Switching-current distribution of a Josephson junction from thermal escape

1. Setting and conventions

A Josephson junction with supercurrent Ic sin φ and capacitance C is held at temperature T. Its bias current rises from zero at a constant rate, I = rt. For I < Ic the phase φ sits in a potential well with barrier height ΔU(I) and small-oscillation angular frequency ω_p(I), the plasma frequency. A thermal fluctuation carries the phase over the barrier at a random current, the switching current. Every escape counts as a switch.

P(I) is the probability density of the switching current over repeated ramps, and S(I) is the probability that the junction has not switched by the time the bias reaches I. Angle brackets denote averages over ramps, and the width σ is the standard deviation of the switching current. Boltzmann's constant is k, the elementary charge is e, and γ = 0.5772 is Euler's constant. The abbreviations are

E_J = ħIc/2e,  U₀ = (4√2/3)E_J,  ω₀ = (2eIc/ħC)^(1/2),

ε = 1 − I/Ic,  θ = kT/U₀,  u = ΔU/kT.

The escape rate has the Kramers form

Γ(I) = a (ω_p/2π) exp(−ΔU/kT).  (1)

This law applies to a classical phase, kT ≫ ħω_p/2π, behind a high barrier, u ≫ 1. The transmission factor a, with 0 < a ≤ 1, contains the effect of damping and is taken to be independent of the bias.

2. Result

Distribution. The survival probability and the density are

S(I) = exp[−H(I)],  P(I) = (Γ(I)/r) exp[−H(I)],  H(I) = (1/r) ∫₀^I Γ(I′) dI′.  (2)

Inversion. Wherever S > 0, the density determines the rate:

Γ(I) = r P(I) / [1 − ∫₀^I P(I′) dI′].  (3)

Position and width. For switching close to Ic the barrier and the frequency take their leading forms in ε,

ΔU = U₀ ε^(3/2),  ω_p = ω₀ (2ε)^(1/4).  (4)

Let X be the number of attempts, weighted by a, made during one e-fold growth of the Boltzmann factor in Γ. It is evaluated at the bias where ΔU = kT ln X. Its logarithm L = ln X is the root of

L + (1/6) ln L = ln B,  B = (2^(5/4)/3) (aω₀Ic/2πr) θ^(5/6).  (5)

The left side increases monotonically over all real values, so there is one root. Define a current and a current scale by

I* = Ic [1 − (θL)^(2/3)],  w = (2/3) Ic θ^(2/3) L^(−1/3).  (6)

For L ≫ 1 and θL ≪ 1, the scaled distance η = (I* − I)/w has the Gumbel density

f(η) = exp[−η − exp(−η)].  (7)

This density peaks at I = I*. The mean and the width are

⟨I⟩ = I* − γw = Ic [1 − (kT ln X/U₀)^(2/3) (1 + 2γ/(3 ln X))],  (8)

σ = πw/√6 = (2π/(3√6)) Ic (kT/U₀)^(2/3) (ln X)^(−1/3).  (9)

The mean therefore lies below the peak by (γ√6/π)σ = 0.450σ. To leading order in L, both lie below Ic by Ic(kT ln X/U₀)^(2/3). For the rate defined by (1) and (4), the corrections to (8) and (9) are of order w/L and are given in (17) and (18).

3. The well and the number of attempts

Both derivations use the following geometry. With i = I/Ic, the phase moves like a particle of mass m = C(ħ/2e)² in the potential

U(φ) = −E_J (cos φ + iφ).

A minimum lies at φ₀ = arcsin i, and the next maximum at π − φ₀. The difference of U between these points is the barrier, and the curvature E_J cos φ₀ at the minimum equals mω_p². Hence

ΔU = 2E_J [(1 − i²)^(1/2) − i arccos i],  ω_p = ω₀ (1 − i²)^(1/4).  (10)

Differentiation gives dΔU/dε = 2E_J arccos(1 − ε) = 2E_J (2ε)^(1/2) (1 + ε/12 + …). The barrier vanishes at ε = 0, and 1 − i² = 2ε(1 − ε/2), so

ΔU = U₀ ε^(3/2) (1 + ε/20 + …),  ω_p = ω₀ (2ε)^(1/4) (1 − ε/8 + …).  (11)

The leading terms are (4). With them ε = (θu)^(2/3), and the current interval over which u falls by one unit is

|dI/du| = (2/3) Ic θ^(2/3) u^(−1/3).

The ramp crosses this interval in the time |dI/du|/r. Multiplying that time by aω_p/2π, with ω_p = 2^(1/4) ω₀ (θu)^(1/6), gives the weighted number of attempts per e-fold:

x(u) = (aω_p/2πr) |dI/du| = B u^(−1/6).  (12)

The definition X = x(L) with L = ln X is then (5). The current I* is the bias at which u = L, and w is |dI/du| there. Since X exp(−L) = 1, the rate at this bias is Γ(I*) = r/w: one escape is expected in the time the ramp needs to cross the interval w.

4. First derivation: rate equation and integrated rate

Survival. Suppose that a junction which has survived to time t escapes in the next interval dt with probability Γ dt, whatever its past. Then dS/dt = −ΓS, and with dI = r dt,

dS/dI = −(Γ/r) S,  S(0) = 1.

The solution is S = exp(−H). The probability of switching in dI is the loss of survival probability, so P = −dS/dI = (Γ/r)S. This is (2). Integrating P = −dS/dI gives S = 1 − ∫₀^I P dI′, and substitution in Γ = rP/S gives (3).

Change of variable. H increases with I. Let z be the value of H at the switching current. The event z < H(I) is the event that the junction switches before the bias reaches I, which has probability 1 − exp[−H(I)]. So z has the density exp(−z) for 0 < z < H(Ic), and a fraction exp[−H(Ic)] of the ramps reaches Ic unswitched. By (13) below, H(Ic) grows in proportion to B, so this fraction vanishes as L → ∞. In this limit the variable y = −ln z has the density exp[−y − exp(−y)] on the whole real line. It remains to express the switching current through y and to average.

The integrated rate. By (1) and (12), Γ|dI|/r = B u^(−1/6) exp(−u)|du|. Zero bias corresponds to u = 1/θ, so

H = B ∫_u^(1/θ) v^(−1/6) exp(−v) dv.  (13)

Moving the upper limit to infinity adds less than (θL)^(1/6) exp(L − 1/θ), which tends to zero under the stated conditions. At the other end, (1) requires a high barrier. The fraction of ramps that survive to u = 1 is exp(−H) with H proportional to B, and it tends to zero as well.

Integration by parts in (13) gives

H = B u^(−1/6) exp(−u) [1 − 1/(6u) + O(u⁻²)].

Taking the logarithm and using B = L^(1/6) exp(L) from (5),

y = u − L + (1/6) ln(u/L) + 1/(6u) + O(u⁻²).  (14)

At fixed y and large L, the first approximation is u − L = y. Inserting it in the small terms of (14) gives

u − L = y − (1 + y)/(6L) + O(L⁻²).

The current follows from I = Ic[1 − (θu)^(2/3)] and (6):

η = (3L/2) [(u/L)^(2/3) − 1] = (u − L) − (u − L)²/(6L) + O(L⁻²).

Combining the last two equations,

η = y − (1 + y + y²)/(6L) + O(L⁻²).  (15)

As L → ∞, η becomes y, which proves (7). The derivative of ln f is −1 + exp(−η). It vanishes at η = 0, so the peak is at I*.

Moments. The density of y falls exponentially for positive y and faster for negative y, so (15) can be averaged term by term. For s < 1 the moment-generating function is

M(s) = ⟨exp(sy)⟩ = ∫₀^∞ z^(−s) exp(−z) dz,

which is Euler's gamma function at the argument 1 − s. Its logarithm has the series

ln M(s) = γs + ζ(2)s²/2 + ζ(3)s³/3 + …,

where ζ is the Riemann zeta function and ζ(2) = π²/6. The first three cumulants of y are therefore

κ₁ = γ,  κ₂ = π²/6,  κ₃ = 2ζ(3).  (16)

Since ⟨y²⟩ = γ² + π²/6 and I = I* − wη, the average of (15) gives

⟨I⟩ = I* − w [γ − c₁/L + O(L⁻²)],  c₁ = (1 + γ + γ² + π²/6)/6 = 0.593.  (17)

The variance of η, to the same order, is κ₂ minus 1/(3L) times the covariance of y with y + y². That covariance is κ₂ + 2γκ₂ + κ₃. Taking the square root and multiplying by w,

σ = (πw/√6) [1 − c₂/L + O(L⁻²)],  c₂ = (1 + 2γ + 12ζ(3)/π²)/6 = 0.603.  (18)

The leading terms of (17) and (18) are (8) and (9).

5. Second derivation: independent attempts and order statistics

Attempts. Replace the continuous motion by one trial per plasma period. Trial n takes place at the current I_n, and the bias then advances by δI_n = 2πr/ω_p. In each trial the energy E above the bottom of the well is drawn afresh from the canonical distribution of a classical harmonic oscillator, whose density is exp(−E/kT)/kT. The probability that E exceeds ΔU is exp(−u). A trial with enough energy succeeds with probability a, so the probability of success is

p_n = a exp(−u_n) = Γ(I_n) δI_n/r.  (19)

The second equality identifies the success probability per unit time with (1).

Assign an outcome to every trial of the ramp, including those that come after a success. This does not change the first success, which is the switch, and it makes all outcomes independent. The probability that the switch occurs at trial n is

W_n = p_n (1 − p_1)(1 − p_2) … (1 − p_(n−1)).  (20)

The distribution. The barrier falls along the ramp, so every earlier p_j is at most p_n. Let Σ be the sum of the p_j with j < n. The inequalities p ≤ −ln(1 − p) ≤ p/(1 − p) then place the product in (20) between exp[−Σ/(1 − p_n)] and exp(−Σ).

At I* the success probability is a exp(−L) = a/X, and it is of order 1/X at any fixed η. For large X the two bounds therefore merge. By (19), Σ is a Riemann sum for H(I_n). The density W_n/δI_n becomes (Γ/r) exp(−H), which is (2).

The inversion follows by counting. Of the ramps that reach trial n, the fraction p_n switch there:

p_n = W_n / (1 − W_1 − … − W_(n−1)).

With W_n = P δI_n and (19), this is (3).

The successes as a set of points. The mean and the width can be found without integrating (2). By (4) and (6), the barrier at the scaled position η is

u = L (1 + 2η/(3L))^(3/2),

which tends to L + η at fixed η and large L. The number of trials per unit η is wω_p/2πr, which tends to X/a. The mean number of successes per unit η is therefore

(X/a) · a exp(−L − η) = exp(−η).  (21)

Choose a number b > 0, held fixed as L grows, and consider the part of the ramp with η > −b. The number N of successes in it has the generating function Π(1 − p_n + p_n s). For small p_n this becomes exp[λ(s − 1)], where λ is the sum of the p_n. Thus N is a Poisson variable, and the integral of (21) gives its mean as λ = exp(b).

The probability of a specified set of successes equals the probability of no success multiplied by one factor p_n/(1 − p_n) for each member of the set. Because this weight factorises, the positions of the successes at given N are independent in the limit of small p_n. By (21), each distance η + b has the density exp[−(η + b)], an exponential distribution of unit mean. The ramp runs from large η to small η, so the switch is the largest of these N positions.

The largest of N exponential variables. The smallest of N such variables exceeds a value d with probability exp(−Nd), so it is exponential with mean 1/N. An exponential variable has no memory: its excess over a level that it is known to exceed is again exponential with unit mean. The excesses of the other N − 1 variables over the smallest are therefore independent unit exponentials, and the next gap has mean 1/(N − 1). Repeating the argument up to the last gap gives the switching position as

η = −b + ξ_N/N + ξ_(N−1)/(N − 1) + … + ξ_1,  (22)

where the ξ_j are independent exponential variables of unit mean and unit variance. Means and variances of independent terms add, so at given N

mean of η = −b + (1 + 1/2 + … + 1/N),

variance of η = 1 + 1/2² + … + 1/N².  (23)

Removing the cutoff. Now let b grow. The probability exp(−λ) of finding no success tends to zero. The ratio N/λ tends to 1, with variance 1/λ. By the definition of Euler's constant, the harmonic sum in (23) approaches ln N + γ. Since b = ln λ, the mean of η approaches γ + ln(N/λ), whose average tends to γ.

The total variance is the average of the variance at given N plus the variance of the mean at given N. The first part tends to the sum of all inverse squares, π²/6. The second is that of ln(N/λ), which falls as 1/λ. With I = I* − wη, the results are ⟨I⟩ = I* − γw and σ = πw/√6, which are (8) and (9).

Finally, all N positions lie below a given η with probability [1 − exp(−η)/λ]^N. This tends to exp[−exp(−η)], whose derivative is (7).

6. What each route assumes

Common premises. The phase is a single classical coordinate in the potential U(φ). The parameters Ic, C, T and r stay constant during a ramp, and a is independent of the bias. An escaped phase is not retrapped. Equations (5) to (9) also use the near-critical forms (4) and the conditions L ≫ 1 and θL ≪ 1. By (11), the first barrier term omitted from (4) changes the exponent u at I* by Lε*/20, where ε* = (θL)^(2/3).

The first route assumes that escape is a memoryless process in continuous time, with a rate set by the instantaneous bias. It takes (1) as given and needs no picture of individual attempts. Its proof of (2) and (3) does not use the form of Γ, so these two equations hold for any such rate. The activation law enters at (13). The route expands in 1/L about the limiting distribution and so supplies the coefficients c₁ and c₂.

The second route assumes one trial per plasma period, a canonical energy distribution of harmonic form extending up to the barrier, and independence of successive trials. It obtains the form (1) from this model, with a as a parameter. It needs small success probabilities, X ≫ 1, already for (2) and (3). It takes L to infinity before removing the cutoff b, and so yields the limiting law (7) to (9) without the 1/L terms. It uses neither the differential equation for S nor the gamma function: γ arises from the harmonic sum and π²/6 from the sum of inverse squares.

7. A model junction

Consider a model of a Nb/NbOx/PbIn tunnel junction with Ic = 10 µA, taken as constant from 0.1 K to 1 K, and ramped at r = 100 µA/s. The total capacitance, including a shunt, is assumed to be C = 100 pF, and the transmission factor is assumed to be a = 0.5. The results below belong to this model.

The energy scales are E_J/k = 238 K and U₀/k = 449 K, and ω₀/2π = 2.77 GHz. In the table, L is the root of (5). The rows marked "quadrature" are moments of the density (2), integrated numerically with the rate given by (1) and (4) and without expansion in 1/L.

Quantity | T = 0.1 K | T = 0.3 K | T = 1 K
L = ln X | 11.11 | 12.01 | 13.00
I* from (6), µA | 9.8172 | 9.5995 | 9.0579
⟨I⟩ from (8), µA | 9.8109 | 9.5867 | 9.0300
⟨I⟩ by quadrature, µA | 9.8114 | 9.5876 | 9.0319
σ from (9), nA | 14.1 | 28.5 | 62.0
σ from (18), nA | 13.3 | 27.1 | 59.1
σ by quadrature, nA | 13.4 | 27.3 | 59.6

At all three temperatures the mean (8) differs from the quadrature by less than a twentieth of σ. The width (9) exceeds the quadrature by 4.6 percent at the lowest temperature and by 4.0 percent at the highest. With the 1/L term of (18), the widths agree to within 2 percent.

From the lowest to the highest temperature the width (9) grows by a factor of 4.40. This is less than the factor 4.64 from T^(2/3) alone, because L also rises with T.

The width σ of the model junction is plotted against temperature at fixed Ic = 10 µA, r = 100 µA/s, C = 100 pF and a = 0.5, with L found from (5) at each temperature. The leading form (9) lies above the three quadrature values of the table. The 1/L term of (18) removes most of this excess and leaves the curve slightly below them.

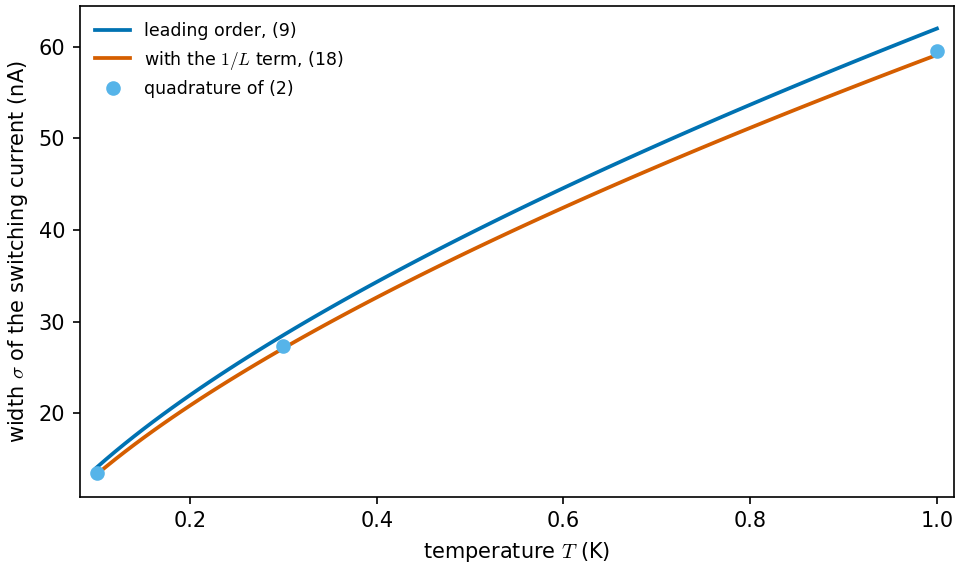

The small parameters of the premises have the following values at I*. The ratio ħω_p/(2πkT) is 0.093 at 0.1 K. At 1 K the distance from the critical current is ε* = 0.094, and the omitted barrier term Lε*/20 is 0.061.